\section*{Margin comments on the threshold of a perpendicular macrospin with a field along the current}

\paragraph{Comment 1: what is being claimed.}
A uniform magnetization of direction $\mathbf m$ has its easy axis along $z$. The current runs along $x$, and so does a constant field $B_x$. The spin polarization is along $y$, and the torque is purely damping-like. All fields are written as flux densities: $B_k=\mu_0H_k$ for the anisotropy field, $B_x=\mu_0H_x$, and $B_{DL}=\mu_0H_{DL}$ for the torque. With $h=B_x/B_k$ and $0\le h<1$, the claim is
\begin{equation}
\frac{B_{DL,c}}{B_k}=F(h)=\sqrt{\frac{8+20h^2-h^4-h\,(8+h^2)^{3/2}}{32}} .
\end{equation}
Threshold means the torque at which the initial equilibrium ceases to exist when the current is raised so slowly that $\mathbf m$ follows its equilibrium. Temperature is left out.

\paragraph{Comment 2: how far dimensional analysis goes.}
The model contains $B_k$, $B_x$, $B_{DL}$, the gyromagnetic ratio $\gamma>0$ and the damping constant $\alpha>0$. The three fields share one dimension, and $\gamma$ cannot be combined with them into a dimensionless number, so it cannot enter the ratio $B_{DL,c}/B_k$. What remains is $B_{DL,c}=B_k\,F(h,\alpha)$. Dimensions do not remove $\alpha$, because it is a pure number. Its absence has to come from the dynamics, which Comment 4 supplies.

\paragraph{Comment 3: the torque balance and its maximum.}
In units of $B_k$, and with $d=B_{DL}/B_k$, the total effective field is
\begin{equation}
\mathbf b=h\,\hat{\mathbf x}+m_z\hat{\mathbf z}+d\,\hat{\mathbf y}\times\mathbf m .
\end{equation}
Positive $d$ is the polarity that tips the up state towards $+x$. For $\mathbf m=(\sin\theta,0,\cos\theta)$ the vector $\hat{\mathbf y}\times\mathbf m$ is the unit vector of increasing $\theta$. Equilibrium therefore requires
\begin{equation}
d=f(\theta)=\cos\theta\,(\sin\theta-h).
\end{equation}
At $d=0$ the up state has $\sin\theta=h$. As $d$ grows, $\theta$ grows until $f$ reaches its maximum, where
\begin{equation}
f'(\theta)=1-2\sin^2\theta+h\sin\theta=0,\qquad
s\equiv\sin\theta_c=\frac{h+\sqrt{8+h^2}}{4}.
\end{equation}
This root lies between $h$ and 1, since $f'$ equals $1-h^2>0$ at $\sin\theta=h$ and $h-1<0$ at $\sin\theta=1$. Using $2s^2=1+hs$ twice gives
\begin{equation}
F^2=(1-s^2)(s-h)^2=\tfrac14\left(1+\tfrac72h^2-4hs-\tfrac12h^3s\right),
\end{equation}
and inserting $s$ yields the formula of Comment 1. A shorter form follows by solving the same quadratic for $h$:
\begin{equation}
h=2s-\frac1s,\qquad F=\frac{(1-s^2)^{3/2}}{s},\qquad \frac1{\sqrt2}\le s<1 .
\end{equation}

\paragraph{Comment 4: why the damping drops out.}
A maximum of $f$ ends the equilibrium branch, but the branch could have lost its stability earlier. To test this, displace $\mathbf m$ by $\delta$ along increasing $\theta$ and by $\eta$ along $y$. With time in units of $1/(\gamma B_k)$, the equation of motion $\dot{\mathbf m}=-\mathbf m\times\mathbf b+\alpha\,\mathbf m\times\dot{\mathbf m}$ becomes, to first order,
\begin{equation}
(1+\alpha^2)\dot\delta=-\alpha A\,\delta-B\,\eta,\qquad
(1+\alpha^2)\dot\eta=A\,\delta-\alpha B\,\eta,
\end{equation}
\begin{equation}
A=\cos2\theta+h\sin\theta=f'(\theta),\qquad B=\cos^2\theta+h\sin\theta=A+\sin^2\theta .
\end{equation}
The torque does not appear explicitly in $B$ because its field is perpendicular to $\mathbf m$. The growth rates $\lambda$ obey
\begin{equation}
(1+\alpha^2)\lambda^2+\alpha(A+B)\lambda+AB=0 .
\end{equation}
Both roots have negative real parts when $A+B$ and $AB$ are positive. As $B\ge A$, this is the condition $A>0$, whatever the value of $\alpha>0$. The branch is thus stable up to the point $A=0$ where it ends, and $F$ depends on $h$ alone.

\paragraph{Comment 5: the other polarity gives the upper edge.}
For negative $d$ the up state is pushed towards $-x$. It then ends at the other root of $f'=0$, which changes the sign in front of the last term:
\begin{equation}
F_+(h)=\sqrt{\frac{8+20h^2-h^4+h\,(8+h^2)^{3/2}}{32}} .
\end{equation}
The reflection $z\to-z$ maps this case onto the down state at positive $d$. Between $F$ and $F_+$ the up state has therefore vanished while the in-plane down state is still stable. The two edges satisfy
\begin{equation}
F\,F_+=\tfrac14(1-h^2)^{3/2}.
\end{equation}
At $h=0$ both equal $\tfrac12$, and the window between them closes: without the field, up and down states vanish at the same torque.

\paragraph{Comment 6: small field.}
Because $f'$ vanishes at $\theta_c$, the shift of $\theta_c$ does not contribute to the first derivative of $F$:
\begin{equation}
\frac{dF}{dh}=\left.\frac{\partial f}{\partial h}\right|_{\theta_c}=-\cos\theta_c .
\end{equation}
Expanding $\cos\theta_c=\sqrt{(1-hs)/2}$ and integrating from $F(0)=\tfrac12$ gives
\begin{equation}
F=\frac12-\frac{h}{\sqrt2}+\frac{h^2}{8}+\frac{h^3}{16\sqrt2}+O(h^4).
\end{equation}
The slope $1/\sqrt2$ is the cosine of the 45-degree angle at which the zero-field state gives way. Since $F_+(h)$ is the same function continued to $-h$, the window has the width
\begin{equation}
F_+-F=\sqrt2\,h-\frac{h^3}{8\sqrt2}+O(h^5).
\end{equation}

\paragraph{Comment 7: field close to the anisotropy field.}
The linear law reaches zero at $h=1/\sqrt2$, whereas $F$ reaches zero at $h=1$. To find the approach, use the short form of Comment 3, which gives $1-h=(1-s)(1+2s)/s$ and hence
\begin{equation}
\frac{F^2}{[2(1-h)/3]^3}=\frac{27\,s\,(1+s)^3}{8\,(1+2s)^3}.
\end{equation}
The right side tends to 1 as $s\to1$. Its first correction, with $1-s\simeq(1-h)/3$, leads to
\begin{equation}
F=\left[\frac{2(1-h)}{3}\right]^{3/2}\left[1-\frac{1-h}{12}+O\big((1-h)^2\big)\right].
\end{equation}
At $h=1$ and zero torque the tilted up and down states merge at $+x$, so for $h\ge1$ there is no pair of states left to switch between.

\paragraph{Comment 8: where the two regimes meet.}
The leading laws enclose the threshold:
\begin{equation}
\frac12-\frac h{\sqrt2}\;\le\;F(h)\;\le\;\left[\frac{2(1-h)}3\right]^{3/2}.
\end{equation}
The lower bound holds because $dF/dh=-\cos\theta_c$ increases with $h$; $F$ is convex and lies above its tangent at $h=0$. For the upper bound, the difference between the right-hand law and $F$ has the derivative $\cos\theta_c-\sqrt{2(1-h)/3}$. This is not positive, since
\begin{equation}
\frac{2(1-h)}3-\cos^2\theta_c=\frac{(1-s)^2(2+3s)}{3s}\ge0 .
\end{equation}
The difference falls to zero at $h=1$, so it is nowhere negative. The error of the linear law rises with $h$ and that of the end law falls, so they are equal at one point, $h_\times=$ 0.336. Below $h_\times$ the linear law is the closer one, above it the end law.

How closely do the two leading laws follow the threshold between $h=0$ and $h=1$? The plot shows both laws with the full $F(h)$, which depends on no other parameter, and a vertical line at $h_\times$. The linear law touches $F$ at $h=0$ and then falls below it, turning negative beyond $h=1/\sqrt2$, while the end law starts above $F$ and merges with it towards $h=1$.

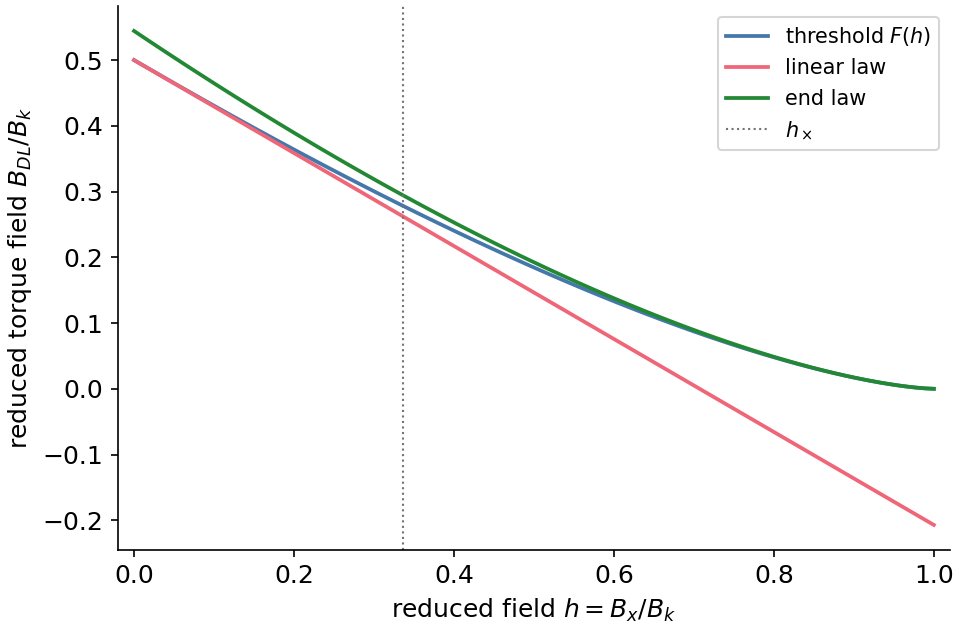

\begin{center}
\begin{tabular}{cccc}
$h$ & $\frac12-h/\sqrt2$ & $F(h)$ & $[2(1-h)/3]^{3/2}$\\
\hline
0.1 & 0.429 & 0.431 & 0.465\\
0.3 & 0.288 & 0.300 & 0.319\\
0.5 & 0.146 & 0.185 & 0.192\\
0.9 & −0.136 & 0.0171 & 0.0172
\end{tabular}
\end{center}

\paragraph{Comment 9: the same limits read in the anisotropy.}
At fixed $B_x$, a large $B_k$ means small $h$, and
\begin{equation}
B_{DL,c}=\frac{B_k}2-\frac{B_x}{\sqrt2}+\frac{B_x^2}{8B_k}+\dots
\end{equation}
The field then subtracts a fixed amount, independent of $B_k$ in leading order. When $B_k$ comes down towards $B_x$, the law becomes
\begin{equation}
B_{DL,c}\simeq\left(\frac23\right)^{3/2}\frac{(B_k-B_x)^{3/2}}{B_k^{1/2}} .
\end{equation}
The crossover lies at $B_k=B_x/h_\times$. At any $h$ in the range, the local sensitivities are
\begin{equation}
\frac{\partial B_{DL,c}}{\partial B_x}=-\cos\theta_c,\qquad
\frac{\partial B_{DL,c}}{\partial B_k}=\sin\theta_c\cos\theta_c .
\end{equation}

\paragraph{Comment 10: where the damping does appear.}
Let $g=F-d$ be the distance below threshold. At $\theta_c$ one has $f''=-\cos\theta_c\sqrt{8+h^2}\equiv-K$, so for small $g$
\begin{equation}
g\simeq\tfrac12K(\theta_c-\theta)^2,\qquad A\simeq K(\theta_c-\theta)=\sqrt{2Kg}.
\end{equation}
The roots $\lambda$ are complex when $4AB>\alpha^2\sin^4\theta$. For small $\alpha$ the change to real roots occurs at $A\simeq\alpha^2s^2/4$, that is, at
\begin{equation}
g_\times\simeq\frac{\alpha^4s^4}{32K}.
\end{equation}
For $g\gg g_\times$ but still $A\ll s^2$, the magnet rings at the frequency $s\sqrt A\propto g^{1/4}$. For $g\ll g_\times$ it creeps back at the rate $A/\alpha\propto g^{1/2}$. Both are in units of $\gamma B_k$. Damping sets this crossover and the creep rate, while the threshold stays where it is.

\paragraph{Comment 11: from field to current density.}
Let $\xi$ be the damping-like torque efficiency, $M_s$ the magnetization, $t$ the magnetic thickness and $J$ the current density. The efficiency is defined by $B_{DL}=\hbar\xi J/(2eM_st)$, so
\begin{equation}
J_c=\frac{2e\,M_st\,B_k}{\hbar\,\xi}\,F\!\left(\frac{B_x}{B_k}\right).
\end{equation}
At fixed $B_k$ and $B_x$ the threshold current density is proportional to $M_st$ and to $1/\xi$.

\paragraph{Comment 12: numbers for an exchange-biased dot.}
Take a model of a Co/Pt dot on PtMn whose internal field of 30 mT acts as a constant, uniform $B_x$ along the current. The assumed parameters are $B_k=$ 200 mT, a moment per area $M_st=$ 1 mA, $\xi=$ 0.1 and $\alpha=$ 0.1. The results belong to this model.

The reduced field is $h=$ 0.150, which lies below $h_\times$. At the same internal field, the crossover would be reached at $B_k=$ 89.2 mT. The formula gives $F=$ 0.397, hence a threshold torque field of 79.4 mT; the linear law gives 78.8 mT. Without the internal field the threshold would be 100 mT. The window of Comment 5 extends up to 122 mT.

In current density, the threshold is 2.41 A/$\mu$m$^2$. One further millitesla of internal field lowers the threshold torque field by 0.666 mT to first order, and one further millitesla of $B_k$ raises it by 0.497 mT. The change from ringing to creeping occurs 102 nT below threshold.